\section*{The weak-field assumption in donor tunnel ionisation}

Consider a phosphorus donor in silicon, modelled as one electron of isotropic mass $m$ in a Coulomb potential with permittivity $\varepsilon$ and a static uniform field $F$. With $a=4\pi\varepsilon\hbar^2/(me^2)$, $H=e^2/(4\pi\varepsilon a)$ and $F_0=H/(ea)$, the weak-field ground-state ionisation rate is
\begin{equation}
w_0=\frac{4H}{\hbar}\,\frac{F_0}{F}\,\exp\!\left(-\frac{2F_0}{3F}\right),\qquad F\ll F_0 .
\end{equation}
The condition $F\ll F_0$ enters where the wave function is expanded in $f=F/F_0$. The next order gives the first correction.

\subsection*{Where the assumption enters}

Use $a$ and $H$ as units of length and energy, with potential energy $-1/r+fz$. Set $\xi=r+z$, $\eta=r-z$ and $\psi=X(\xi)Y(\eta)$. The electron escapes towards large $\eta$, where
\begin{equation}
(\eta Y')'+\left(\frac{E\eta}{2}+\frac{f\eta^2}{4}+\beta\right)Y=0 .
\end{equation}
$X$ obeys the same equation with $f\to-f$ and separation constant $1-\beta$. Normalise $X(0)=Y(0)=1$.

In perturbation theory the order-$f^k$ part of $u=Y'/Y$ is a polynomial of degree $k$ in $\eta$. Regrouping by $s=f\eta$ gives $u=u_0(s)+fu_1(s)+f^2u_2(s)+\dots$, with each $u_k$ regular at $s=0$. With $q=\sqrt{1-s}$, the equation for $Y$ yields
\begin{equation}
u_0=-\frac q2,\qquad u_1=\frac{1+3q}{4q^2(1+q)} .
\end{equation}
Regularity at the next two orders gives $\beta=\tfrac12-u_1(0)f-u_2(0)f^2+\dots$. Since $E$ is even in $f$, the two separation constants sum to 1 only if $u_2(0)=0$. This fixes $E=-\tfrac12-\tfrac94f^2$ to second order, and
\begin{equation}
u_2=\frac1q\left[\frac{5}{16q^4}+\frac1{2q^3}+\frac1{4q^2}+\frac1{4(1+q)^2}-\frac98\right].
\end{equation}

\subsection*{The first correction}

Integration from $s=0$ gives $\ln Y=S_0/f+S_1+fS_2$, where $S_0=-(1-q^3)/3$, $S_1=\ln 2-\tfrac12\ln q-\ln(1+q)$ and
\begin{equation}
S_2=-\frac{89}{24}+\frac5{24q^3}+\frac1{2q^2}+\frac1{2q}+\frac1{2(1+q)}+\frac{9q}{4}.
\end{equation}
The outgoing wave is recessive along $\arg(s-1)=\pi/3$, so its WKB form continues through the upper half-plane to $q=-ip$, with $p=\sqrt{s-1}$. For $p\to\infty$, $\operatorname{Re}S_2\to-89/24$ and $\operatorname{Im}u\to p/2$. Hence
\begin{equation}
\eta\,\operatorname{Im}(Y^*Y')=\frac2f\,e^{-2/(3f)}\left(1-\frac{89}{12}f+\dots\right).
\end{equation}

The rate is the outgoing flux divided by the norm inside the barrier:
\begin{equation}
\frac{\hbar w}{H}=\frac{4\eta\,\operatorname{Im}(Y^*Y')\int X^2\,d\xi}{\iint(\xi+\eta)X^2Y^2\,d\xi\,d\eta}.
\end{equation}
To first order, $Y^2=e^{-\eta}[1+f(\eta+\eta^2/4)]$, and $X^2$ follows from $f\to-f$. The ratio of integrals is $\tfrac12(1-\tfrac32f)$. Therefore
\begin{equation}
w=w_0\left[1-\frac{107}{12}\frac F{F_0}+O\!\left(\frac{F^2}{F_0^2}\right)\right].
\end{equation}

\subsection*{Size at the given field}

Take an assumed mass $m=0.3\,m_e$ and the compiled relative permittivity 11.7 (300 K, Ioffe Institute). The model then has $a=$ 2.06 nm, $H=$ 59.6 meV and $F_0=$ 289 kV/cm. At $F=$ 30 kV/cm, $F/F_0=$ 0.104 and $w_0=$ 5.68 × 10¹² s$^{-1}$.

The first correction is $-$92.6 % of $w_0$. It exceeds half the leading term, so it cannot be dropped here as small. Nor does the two-term bracket determine the rate, because the $f^2$ term has not been bounded. For the first correction to stay below one tenth of $w_0$, the field must be below $\tfrac1{10}\cdot\tfrac{12}{107}F_0=$ 3.24 kV/cm in this model.

The ionisation rate is plotted against the field $F$, at leading order and with the first correction, for fixed $m=0.3\,m_e$ and relative permittivity 11.7. The two curves separate as the field grows, and the corrected one turns over before the given field while $w_0$ keeps rising.

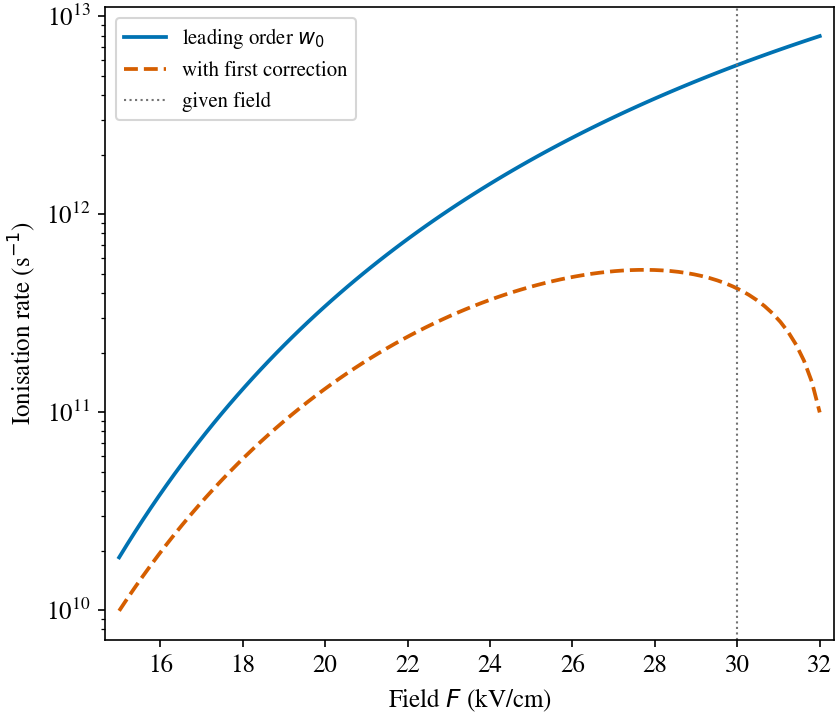

